\section*{Premises and conventions}

An oxide film is divided into cubic cells of edge $a$. It has $n=t_{\rm ox}/a$ layers, $n$ a positive integer, and each layer is an $L\times L$ square of cells. The number of columns is $N=L^2$.

\begin{enumerate}
\item Each cell is defective with probability $p$, $0<p<1$, independently of all others. The same $p$ holds in every cell: the film is uniform.
\item A path is a sequence of $n$ cells, one per layer, from the bottom layer to the top layer. From a given cell it may step to the cell directly above or to any of the 8 cells that surround that one, so each step has 9 options.
\item The lateral boundaries are periodic and $L\ge 3$. Every cell then has 9 distinct successors, and by symmetry 9 distinct predecessors.
\item The film fails if and only if at least one path consists entirely of defective cells.
\end{enumerate}

$F(p)$ is the failure probability. The Weibull ordinate is $\ln H$, with
\begin{equation}
H=-\ln(1-F),\qquad F=1-e^{-H}. \label{H}
\end{equation}
``Low density'' means $p\to0$ at fixed $n$. The aim is $H$ in this limit, and from it the slope and the critical occupancy.

\section*{Reference: vertical paths}

Suppose first that a path may step only to the cell directly above. There are $N$ paths, one per column, and no two share a cell. A column is fully defective with probability $p^n$, and the columns are independent. Hence
\begin{equation}
1-F_{\rm v}=(1-p^n)^N,\qquad H_{\rm v}=-N\ln(1-p^n). \label{vert}
\end{equation}
Since $-\ln(1-x)=x+O(x^2)$, the low-density form is $H_{\rm v}\simeq Np^n$.

\section*{Counting diagonal paths}

A path has $N$ possible starting cells and then makes $n-1$ steps with 9 options each. Different choices give different cell sequences, so the number of paths is
\begin{equation}
M=9^{\,n-1}N. \label{M}
\end{equation}
The exponent is $n-1$ because $n$ layers are joined by $n-1$ steps.

Label the paths $i=1,\dots,M$ and let $B_i$ be the event that all $n$ cells of path $i$ are defective. Then $P(B_i)=p^n$, and the expected number of fully defective paths is
\begin{equation}
\lambda=\sum_{i=1}^{M}P(B_i)=9^{\,n-1}Np^n. \label{lambda}
\end{equation}
Linearity of expectation needs no independence. The step from $\lambda$ to $F$ does need an argument, because diagonal paths share cells and the $B_i$ are dependent. Two bounds on $H$ supply it.

\section*{Upper bound on $H$}

Call an event increasing if additional defects cannot undo it, and decreasing if its complement is increasing. Harris's inequality holds for independent cells: two decreasing events are non-negatively correlated, and an increasing and a decreasing event are non-positively correlated.

Each complement $B_i^c$ is decreasing, and so is any intersection of such complements. Repeated use of the inequality gives
\begin{equation}
1-F=P\Big(\bigcap_i B_i^c\Big)\ \ge\ \prod_i P(B_i^c)=(1-p^n)^M .
\end{equation}
Take $-\ln$ of both sides. For $0<x<1$,
\begin{equation}
-\ln(1-x)=\sum_{k\ge1}\frac{x^k}{k}\le\sum_{k\ge1}x^k=\frac{x}{1-x}.
\end{equation}
With $x=p^n$ and $Mp^n=\lambda$,
\begin{equation}
H\le\frac{\lambda}{1-p^n}. \label{upper}
\end{equation}

\section*{Lower bound on $H$}

Write $j\sim i$ if $j\neq i$ and the two paths share at least one cell. The chain rule for probabilities gives
\begin{equation}
1-F=\prod_{i=1}^{M}\Big[1-P\Big(B_i\,\Big|\,\bigcap_{j<i}B_j^c\Big)\Big]. \label{chain}
\end{equation}
All conditioning events have positive probability, since the defect-free film belongs to each of them.

Fix $i$. Split the earlier paths into those with $j\sim i$ and those that share no cell with $i$. Let $D$ be the event that no path of the first group is fully defective, and $E$ the same for the second group. Then
\begin{equation}
P(B_i|D\cap E)=\frac{P(B_i\cap D\,|\,E)}{P(D|E)}\ \ge\ P(B_i\cap D\,|\,E)=P(B_i|E)\,P(D\,|\,B_i\cap E).
\end{equation}

\begin{itemize}
\item $E$ depends on cells outside path $i$, so $P(B_i|E)=P(B_i)$.
\item The union bound gives $P(D|B_i\cap E)\ge1-\sum_{j<i,\,j\sim i}P(B_j|B_i\cap E)$.
\item Given $B_i$, the cells of path $i$ are defective and the remaining cells are still independent. In this conditional measure $B_j$ is increasing and $E$ is decreasing, so Harris's inequality gives $P(B_j|B_i\cap E)\le P(B_j|B_i)$.
\end{itemize}

Together,
\begin{equation}
P\Big(B_i\,\Big|\,\bigcap_{j<i}B_j^c\Big)\ \ge\ P(B_i)-\sum_{j<i,\;j\sim i}P(B_i\cap B_j).
\end{equation}
Insert this in \eqref{chain} and use $1-x\le e^{-x}$ for each factor:
\begin{equation}
1-F\le e^{-\lambda+\Delta/2},\qquad \Delta=\sum_i\sum_{j\sim i}P(B_i\cap B_j). \label{janson}
\end{equation}
The factor $1/2$ arises because $\Delta$ counts each unordered pair twice, while the condition $j<i$ counts it once. This is Janson's inequality. In terms of $H$ it reads $H\ge\lambda-\Delta/2$.

\section*{Bounding the overlap sum}

Let paths $i$ and $j$ coincide in exactly $k$ layers, $1\le k\le n-1$. Their union has $2n-k$ cells, so
\begin{equation}
P(B_i\cap B_j)=p^{2n-k}=p^n\,p^{\,n-k}.
\end{equation}

Fix path $i$ and a set $S$ of $k$ layers. Count the paths $j$ that coincide with $i$ in the layers of $S$ and differ from it in the others. Start at a layer of $S$, where the cell of $j$ is known, and move outward layer by layer, up and then down. In each layer of $S$ the cell is prescribed. In each of the other $n-k$ layers the cell must be a neighbour of the one just fixed, which leaves at most 9 options. There are thus at most $9^{n-k}$ such paths.

There are $\binom{n}{k}$ sets $S$ of size $k$. With $m=n-k$,
\begin{equation}
\sum_{j\sim i}p^{\,n-k}\ \le\ \sum_{m=1}^{n-1}\binom{n}{m}(9p)^m=(1+9p)^n-1-(9p)^n\equiv b_n(p). \label{b}
\end{equation}
The terms $m=0$ (identical paths) and $m=n$ (no common cell) are absent, which explains the two subtractions from the binomial sum. Summing over $i$ with weight $p^n$ gives $\Delta\le\lambda\,b_n(p)$.

\section*{The low-density failure law}

The two bounds combine to
\begin{equation}
1-\tfrac12 b_n(p)\ \le\ \frac{H}{\lambda}\ \le\ \frac{1}{1-p^n}. \label{bracket}
\end{equation}
Both ends tend to 1 as $p\to0$ at fixed $n$, and neither contains $N$. Therefore $H/\lambda\to1$ uniformly in the area, also when $\lambda$ itself is not small.

The same holds for $F$. Let $c=1-b_n/2>0$ and let $\delta$ be the larger of $b_n/2$ and $p^n/(1-p^n)$. Both $H$ and $\lambda$ are at least $c\lambda$, and $|H-\lambda|\le\delta\lambda$. The mean value theorem for $e^{-x}$ gives
\begin{equation}
\big|F-(1-e^{-\lambda})\big|\le\delta\lambda e^{-c\lambda}\le\frac{\delta}{e\,c},
\end{equation}
where the last step uses the maximum of $\lambda e^{-c\lambda}$, located at $\lambda=1/c$. The right side vanishes as $p\to0$. The low-density law is
\begin{equation}
\boxed{\,F\simeq1-\exp\!\left(-9^{\,n-1}N\,p^n\right)\,} \label{law}
\end{equation}

\section*{Check on a solvable case}

Take $L=3$, so $N=9$. With periodic boundaries the 9 successors of a cell are all the cells of the next layer. A defective path exists if and only if every layer contains at least one defective cell, so
\begin{equation}
F=\left[1-(1-p)^9\right]^n. \label{nine}
\end{equation}
Expansion of the bracket gives $1-(1-p)^9=9p\,(1-4p+\dots)$, hence
\begin{equation}
F=9^np^n\,(1-4np+\dots).
\end{equation}
The leading term equals $\lambda=9^{n-1}\cdot9\,p^n$, as \eqref{lambda} requires. For $n\ge2$, $H=F+F^2/2+\dots$ has the same first correction, so $H/\lambda=1-4np+O(p^2)$. The lower end of \eqref{bracket} is $1-\frac92np+O(p^2)$, which lies below it, as it must.

\section*{Slope and critical occupancy}

The logarithm of the exponent in \eqref{law} is
\begin{equation}
\ln\lambda=n\ln p+\ln N+(n-1)\ln9. \label{weibull}
\end{equation}
Path counting adds a constant, $(n-1)\ln9$, to the vertical result. The slope with respect to $\ln p$ remains $n$. For the full $H$ this holds for chords: at a fixed ratio $r>1$, \eqref{bracket} gives
\begin{equation}
\frac{\ln H(rp)-\ln H(p)}{\ln r}\ \to\ n\qquad(p\to0).
\end{equation}
In this law diagonal steps act as an area enlarged from $N$ to $9^{n-1}N$ columns with vertical paths.

Define the critical occupancy at a chosen failed fraction $F$, $0<F<1$, and set $\eta=-\ln(1-F)$. Let $p_{\rm v}$ and $p_{\rm d}$ be the occupancies at which the vertical and the diagonal model reach this fraction. Each is unique, since both failure probabilities rise continuously and strictly from 0 to 1 with $p$. The low-density laws give
\begin{equation}
p_{\rm v}\simeq\left(\frac{\eta}{N}\right)^{1/n},\qquad
p_{\rm d}\simeq\left(\frac{\eta}{9^{\,n-1}N}\right)^{1/n}. \label{pc}
\end{equation}
Division removes both $\eta$ and $N$:
\begin{equation}
\boxed{\,\frac{p_{\rm v}}{p_{\rm d}}\simeq9^{(n-1)/n}\,} \label{ratio}
\end{equation}

The relation becomes a limit for $N\to\infty$ at fixed $n$ and $F$:
\begin{itemize}
\item From \eqref{vert}, $p_{\rm v}^n=1-e^{-\eta/N}$, so $p_{\rm v}\to0$ and $Np_{\rm v}^n\to\eta$.
\item Vertical paths are among the diagonal ones, so the diagonal model fails whenever the vertical one does. Hence $p_{\rm d}\le p_{\rm v}\to0$.
\item By \eqref{bracket}, $9^{n-1}Np_{\rm d}^n\to\eta$. The quotient of the two limits is $(p_{\rm v}/p_{\rm d})^n\to9^{n-1}$.
\end{itemize}

For $n=1$ no step is made and the ratio is 1. Since $(n-1)/n=1-1/n$, the ratio in \eqref{ratio} grows with $n$ and approaches 9, the number of options per step.

\section*{From occupancy to time}

Add one premise: under constant stress the occupancy grows as
\begin{equation}
p(t)=(t/\tau)^{\alpha},\qquad 0<t<\tau,\quad\alpha>0,
\end{equation}
with the same $\tau$ and $\alpha$ in both models. Then \eqref{law} becomes a Weibull law in time,
\begin{equation}
F\simeq1-\exp\!\left[-9^{\,n-1}N\,(t/\tau)^{n\alpha}\right],
\end{equation}
with shape parameter $\beta=n\alpha$ in both models. Inversion gives $t=\tau p^{1/\alpha}$, so the times to the same failed fraction obey
\begin{equation}
\frac{t_{\rm v}}{t_{\rm d}}=\left(\frac{p_{\rm v}}{p_{\rm d}}\right)^{1/\alpha}\simeq9^{(n-1)/(n\alpha)}. \label{time}
\end{equation}
Diagonal paths shorten the projected life by this factor and leave $\beta$ unchanged.

\section*{Illustration: a HfO$_2$ film}

A HfO$_2$ film of thickness 3 nm is treated as a uniform amorphous layer with a square area of side 10000 nm. The cell edge is an assumed 1 nm and the time exponent an assumed $\alpha=$ 0.5. The results are those of this model film.

\textbf{Geometry.} The film has $n=$ 3 layers and $N=$ 1.00 × 10⁸ columns. Each column gives rise to $9^{n-1}=$ 81 paths.

\textbf{Critical occupancy.} Choose $\eta=1$, that is $F=1-1/e$. Equation \eqref{pc} gives
\begin{itemize}
\item vertical paths: $p_{\rm v}=$ 0.215 percent, or 2.15 × 10¹⁸ defective cells per cm$^3$;
\item diagonal paths: $p_{\rm d}=$ 0.0498 percent, or 4.98 × 10¹⁷ defective cells per cm$^3$.
\end{itemize}
The critical occupancy falls by the factor $9^{(n-1)/n}=$ 4.33.

\textbf{Accuracy of the law.} At $p_{\rm d}$ the law gives $\lambda=1$ and a failed fraction of 0.6321. The lower bound in \eqref{bracket} is $H\ge$ 0.9932, which means a failed fraction of at least 0.6296. The upper bound exceeds $H=1$ by 1.2 × 10⁻¹⁰.

\textbf{Weibull plot.} The diagonal line lies higher by $(n-1)\ln9=$ 4.39 at equal $p$. At the occupancy $p_{\rm d}$ the vertical law predicts a failed fraction of 1.23 percent.

The Weibull ordinate $\ln H$ from the two low-density laws is plotted against the occupancy $p$ on a logarithmic scale, for $n=$ 3 layers and $N=$ 1.00 × 10⁸ columns. The lines are parallel, and the diagonal one reaches $\ln H=0$, that is $F=1-1/e$, at the lower occupancy: $p_{\rm d}=$ 0.0498 percent against $p_{\rm v}=$ 0.215 percent.

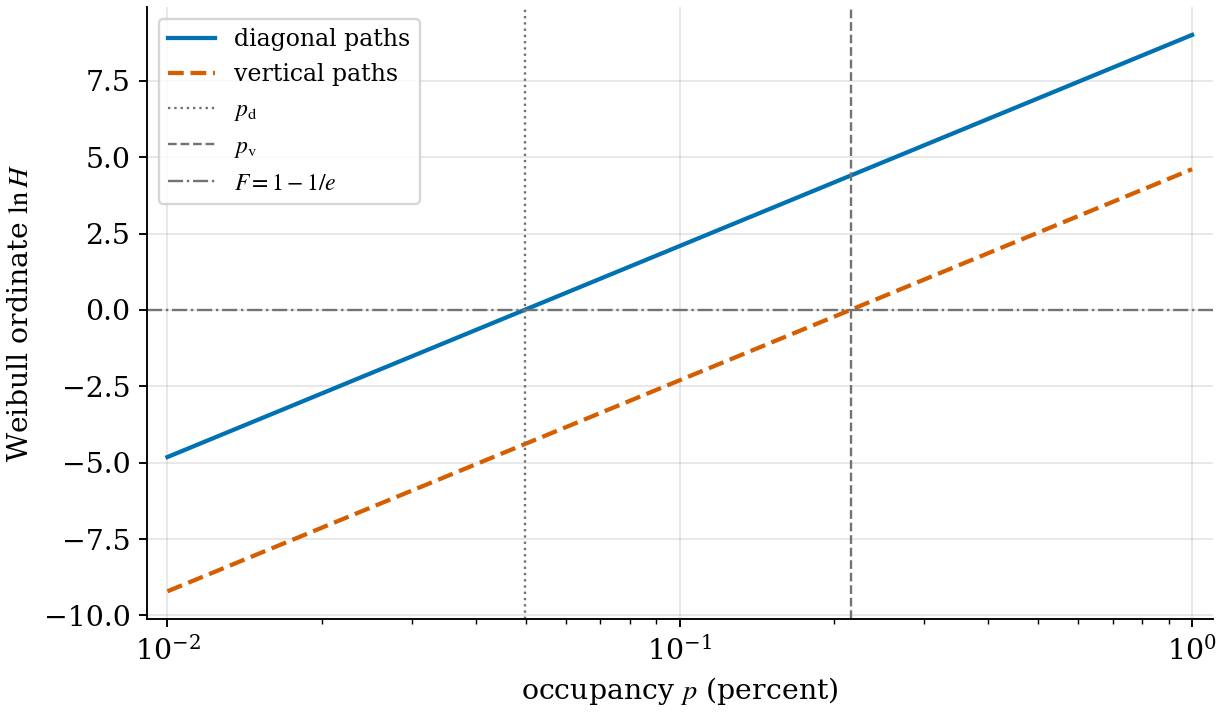

\textbf{Lifetime.} Both models have $\beta=$ 1.5. By \eqref{time}, diagonal paths shorten the time to the chosen failed fraction by the factor 18.7.